Lecturer: Take a solute that bonds into chains in an inert solvent, as a model for ethanol in cyclohexane at T = 298 K. We give each solute molecule one donor site and one acceptor site, and the solvent none. A bond joins the donor of one molecule to the acceptor of another, a site holds at most one bond, and closed rings are excluded. Every cluster is then an open chain with two distinguishable ends. Apart from their bonds the solute molecules do not interact, and the solvent enters through the values of the association constants.

Student: Then one constant should do. Each bond joins the same two kinds of site.

Lecturer: The sites are the same, but we let the strength of a bond depend on whether a partner is already bonded. Let ρₙ be the number density of clusters of n molecules, with n = 1 the free monomer, and let ρ = Σ nρₙ be the total solute density. Two monomers join with the constant K₂ = σK, and each later monomer is added with the constant K. Both constants are volumes. We take 0 < σ ≤ 1 and call the association cooperative when σ < 1. The claim is

ρₙ = σKⁿ⁻¹ρ₁ⁿ for n ≥ 2,   (1)

ρ = (1 − σ)ρ₁ + σρ₁/(1 − Kρ₁)².   (2)

As σ → 0, chains appear sharply at Kρ = 1, and above that point their mean length is asymptotically √[(Kρ − 1)/σ]. By a chain I shall mean a cluster with n ≥ 2.

Student: The threshold could be an artefact of the method. Can you reach those equations in two ways, with neither borrowing from the other?

First route: equilibrium among chemical species

Lecturer: First treat each cluster size as a species in an ideal dilute solution. With k for Boltzmann's constant, v for a fixed reference volume and gₙ for the standard free energy of one n-cluster in the solvent, the solute's free energy per volume is

f = Σ ρₙ{kT[ln(ρₙv) − 1] + gₙ},   (3)

summed over n ≥ 1. Minimise f at fixed Σ nρₙ, using a Lagrange multiplier μ. Differentiating with respect to ρₙ gives

kT ln(ρₙv) + gₙ = nμ.   (4)

The matrix of second derivatives is diagonal with positive entries kT/ρₙ, so this is the minimum. The case n = 1 identifies μ as the chemical potential of the monomer.

Student: There is no K in that, and v is arbitrary.

Lecturer: Subtract the equations for n and for 1 from the equation for n + 1. The multiplier cancels and leaves

ρₙ₊₁/(ρₙρ₁) = v exp[−(gₙ₊₁ − gₙ − g₁)/kT].

A change of v shifts each gₙ so that (3) keeps its value, and the right side keeps its value too. Our premise is that this right side equals σK for n = 1 and K for every n ≥ 2. The standard free energy of the first step therefore exceeds that of a later step by kT ln(1/σ). We get ρ₂ = σKρ₁², each further step multiplies by Kρ₁, and induction gives (1).

Student: You grew the chains one molecule at a time. Two chains can also join end to end, and you gave that reaction no constant.

Lecturer: Its constant is already fixed, because (4) holds whatever path forms a cluster. For m and n both at least 2, equation (1) gives ρₘ₊ₙ/(ρₘρₙ) = K/σ. Joining two chains makes a bond and removes one of two factors σ.

Now define x = Kρ₁ and y = Kρ. Equation (1) reads Kρₙ = σxⁿ, so a finite total density requires x < 1. Differentiating the geometric series and multiplying by x gives Σ nxⁿ = x/(1 − x)², summed from n = 1. That sum, multiplied by σ, counts the monomers as σx, whereas their true share is x. Adding the missing (1 − σ)x gives

y = (1 − σ)x + σx/(1 − x)²,   (5)

which is (2) multiplied by K.

Student: Clearing the denominator makes that a cubic in x. Which root do I take?

Lecturer: The one between 0 and 1. On that interval dy/dx = 1 − σ + σ(1 + x)/(1 − x)³ is positive, and y runs from 0 to infinity, so each density has one such root.

The same series give the number-average length L of the chains. Summed from n = 2, Σ xⁿ = x²/(1 − x) and Σ nxⁿ = x²(2 − x)/(1 − x)². Their ratio is

L = (2 − x)/(1 − x) = 1 + 1/(1 − x).   (6)

Second route: counting the states of the sites

Student: I distrust (3). You declared infinitely many species and handed each an ideal entropy of mixing, although there is one kind of solute molecule.

Lecturer: Then start again with N labelled molecules in a volume V, so that ρ = N/V, and use neither species nor chemical potentials. Sort the molecules by the state of their two sites. There are M free molecules, C heads with the donor bonded and the acceptor free, C tails with the reverse, and J interior molecules with both sites bonded. Heads and tails are equal in number because each chain has one of each. Thus N = M + 2C + J, and the number of bonds is B = C + J.

A bond pattern is a list of which donor is bonded to which acceptor. We need its classical configuration integral, divided by that of N unbonded molecules. The premise is that this ratio factorises. Each bond contributes σK/V, since it confines a molecule that had the volume V to a Boltzmann-weighted, orientation-averaged volume σK. Each interior molecule contributes a further factor 1/σ, which expresses that its two bonds strengthen each other. The weight of a pattern is then

(σK/V)^B σ^(−J) = (K/V)^B σ^C.   (7)

Student: You have reused the letters K and σ. Nothing says yet that they are equilibrium constants.

Lecturer: So far they are parameters of the weight, and their meaning as constants has to come out at the end. Count the patterns with given M, C and J. There are N!/(M! C! C! J!) ways to assign the roles, and C! ways to bond the heads to the tails as dimers. Now insert the interior molecules in the order of their labels, each into an existing bond. The first has C bonds to choose from, the second C + 1, and the last C + J − 1, which makes (B − 1)!/(C − 1)! choices in all.

Student: Couldn't that produce one pattern twice, or close a ring?

Lecturer: Insertion into an open chain leaves it open, so no ring forms. Removing the interior molecules in reverse order recovers one definite sequence of choices from any pattern, so each pattern is made once. For C ≥ 1 the number of patterns is therefore

W = [N! B!/(M! C! C! J!)] × C/B.   (8)

For N = 3 this gives 6 patterns with one dimer and 6 with one trimer, which are the ordered pairs and the ordered triples. There is no factor 1/2 for a pair, because exchanging donor and acceptor makes a different pattern.

The partition function, relative to unbonded molecules, is 1 plus the sum of W(K/V)^B σ^C over the allowed C and J. It has fewer than (N + 1)² terms, so its logarithm exceeds that of the largest term by less than 2 ln(N + 1). Let N and V grow at fixed ρ. Stirling's formula gives the logarithm of a term, up to contributions of order ln N, as

Ψ = N ln N − M ln M − 2C ln C − J ln J + B ln B − B + B ln(K/V) + C ln σ.   (9)

At fixed ρ and fixed fractions C/N and J/N this is proportional to N. Vary J and C, remembering that M = N − 2C − J and B = C + J:

∂Ψ/∂J = ln[KMB/(VJ)],   ∂Ψ/∂C = ln[σKM²B/(VC²)].

Set both to zero and write x for KM/V, which is Kρ₁. Then

J/B = x,   C² = σxMB.   (10)

Student: A stationary point need not be the largest term. The B ln B in (9) curves the wrong way.

Lecturer: It is outweighed by the others. Along a displacement δC, δJ, with δM = −2δC − δJ, the second derivative of Ψ is

−(δM)²/M − (δC)²/C − (J δC − C δJ)²/(BCJ).

The first two terms cannot both vanish for a nonzero displacement, so Ψ is strictly concave and the stationary point is its maximum. Terms whose fractions differ from those at the maximum by a fixed amount are smaller by a factor exponential in N. The equilibrium fractions are thus the ones given by (10).

The first of those equations requires x < 1 and gives B = C/(1 − x). Putting this into the second, and then using J = xB, we find

C = σxM/(1 − x),   J = σx²M/(1 − x)².   (11)

Hence N = M + 2C + J = M[1 + σx(2 − x)/(1 − x)²]. Since x(2 − x) = 1 − (1 − x)², this is N = M[1 − σ + σ/(1 − x)²], and division by V gives (2). The mean chain length is (2C + J)/C = 2 + x/(1 − x), which is (6).

Student: But you have thrown away the individual lengths. Counting ends and interiors cannot give you (1).

Lecturer: It can, because by (7) all patterns with the same C and J have the same weight. Fix the head–tail pairs, and list how many interior molecules each pair receives. Each list is realised by J! orderings of those molecules, so all lists are equally probable. Their number is the binomial coefficient binom(J + C − 1, C − 1). To count the lists in which a chosen chain has at least j interior molecules, set j aside for it and distribute the rest, which replaces J by J − j. The ratio of the two counts is

J(J − 1)…(J − j + 1)/[(B − 1)(B − 2)…(B − j)].

At fixed j in the large system this tends to (J/B)ʲ = xʲ. The probability of having j interior molecules is the difference xʲ − xʲ⁺¹ = (1 − x)xʲ. A chain of length n has j = n − 2, so (11) gives

ρₙ = (C/V)(1 − x)xⁿ⁻² = σρ₁xⁿ⁻¹.

That is (1). It implies ρ₂/ρ₁² = σK and ρₙ₊₁/(ρₙρ₁) = K for n ≥ 2, so the parameters of the weight are the two equilibrium constants.

The threshold

Student: Both routes end in a smooth equation. Where is the sharp onset?

Lecturer: Rearrange (5) as

(y − x)(1 − x)² = σx²(2 − x).   (12)

For 0 < x < 1 the right side lies between 0 and σ, so x < y. Let φ = 1 − x/y be the fraction of molecules in chains. If y < 1, then 1 − x > 1 − y, and (12) gives y − x < σ/(1 − y)². As σ → 0 at fixed y, we get x → y and φ → 0. If y ≥ 1, then y − x ≥ 1 − x, and (12) gives (1 − x)³ < σ. Now x → 1 and φ → 1 − 1/y. In this limit the monomer density follows ρ up to 1/K and stays there, and all further solute goes into chains.

For the length, combine (6) and (12):

L = 1 + √{(y − x)/[σx²(2 − x)]}.

At fixed y > 1 we have x → 1, so

L ≃ √[(Kρ − 1)/σ],   (13)

where ≃ means that the ratio of the two sides tends to 1 as σ → 0.

Student: At Kρ = 1 that predicts zero length, and a chain has at least two members.

Lecturer: The limit was taken at fixed y > 1. To examine the threshold itself, put y − 1 = tσ^(1/3) and 1 − x = uσ^(1/3). As σ → 0 at fixed t, equation (12) becomes (t + u)u² = 1. At t = 0 we have u = 1 and L ≃ σ^(−1/3). For large t, u approaches 1/√t, which restores (13). So the onset is rounded over a range of y of order σ^(1/3), and for small σ, (13) holds when Kρ − 1 ≫ σ^(1/3). For any σ > 0 the positive slope dy/dx makes x a smooth function of y, and the kink belongs to the limit.

Student: If I average over all clusters, the monomers should drag that length down.

Lecturer: They do. By (11) that average is N/(M + C) = y/[x + σx²/(1 − x)]. At fixed y > 1, the quantity σ/(1 − x) vanishes as √[σ(y − 1)], so the average tends to y and stays finite. The square-root law describes the clusters with n ≥ 2.

Student: How sharp is the onset at a finite σ?

Lecturer: For our model solution assume σ = 0.01 and a molar constant, K times Avogadro's constant, of 0.01 m³/mol. At 298 K the first step then costs 11.4 kJ/mol more standard free energy than a later one. The point y = 1 lies at 100 mol/m³, and σ^(1/3) = 0.215. Solving (5) at four total concentrations gives:

50 mol/m³: y = 0.5, x = 0.486, φ = 0.027, L = 2.95
100 mol/m³: y = 1.0, x = 0.802, φ = 0.198, L = 6.06
200 mol/m³: y = 2.0, x = 0.909, φ = 0.545, L = 12
500 mol/m³: y = 5.0, x = 0.952, φ = 0.810, L = 21.7

For the last two, (13) gives 10 and 20, both below the full values and relatively closer at the higher concentration. With σ = 1 and the same K, the first concentration would have φ = 0.464 instead of 0.027, so cooperativity suppresses association there. These numbers belong to the model with its assumed constants, not to real ethanol in cyclohexane.

The onset sharpens as σ falls, as you can see in the plot of φ against total concentration, obtained from (5) with the molar constant held at 0.01 m³/mol. For σ = 1 chains form gradually from the lowest concentrations, while for our σ = 0.01 most of the rise comes near and above Kρ = 1, at 100 mol/m³. Every curve with σ > 0 is smooth, and only the limit σ → 0 has a kink, with φ = 0 below the threshold and φ = 1 − 1/y above it.

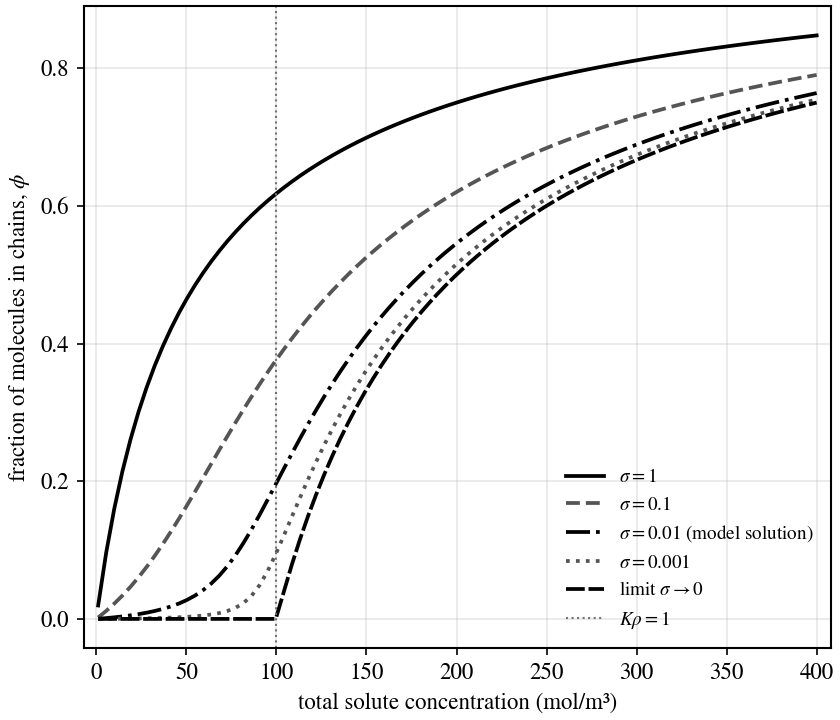

What each route assumes

Student: Since two methods agree, may I take the result as established for the solution itself?

Lecturer: It is established for any solution that meets their premises, and some premises are shared. Both routes assume equilibrium in a macroscopic, uniform system. Both admit open chains, with no rings or branches. Both omit interactions between clusters, including excluded volume, and both take K and σ to be independent of concentration at the given temperature. Their agreement cannot test any of these.

Student: Then what does the first route assume that the second does not?

Lecturer: It assumes that each cluster size is a thermodynamic species with the ideal free energy (3), and that the standard free energy of adding a monomer is the same from the second step onward. It needs no account of where in a chain the cooperativity resides. If every step had its own constant, with Kₙ for forming the n-cluster, (4) would still give ρₙ = K₂K₃…Kₙρ₁ⁿ, and the equality of the later constants is what makes that sequence geometric.

Student: And what does the second route pay for doing without (3)?

Lecturer: It assumes classical statistics and the local factorisation (7), in which a weight depends on the bonds and on the state of each molecule's own two sites. It also takes N → ∞ at fixed ρ and σ, before any limit σ → 0, so that the largest term decides. In return it derives the entropy and the law of mass action from a count. The factorisation is essential to that count. If the trimer had its own constant K₃, a dimer plus a tetramer would carry K₂²K₃K, and two trimers would carry K₂²K₃². Those patterns have the same C and J, so their weights would agree for K₃ = K and differ otherwise. A single distinct dimer constant is what lets two numbers, the count of chains and the count of interior molecules, fix the weight of every pattern.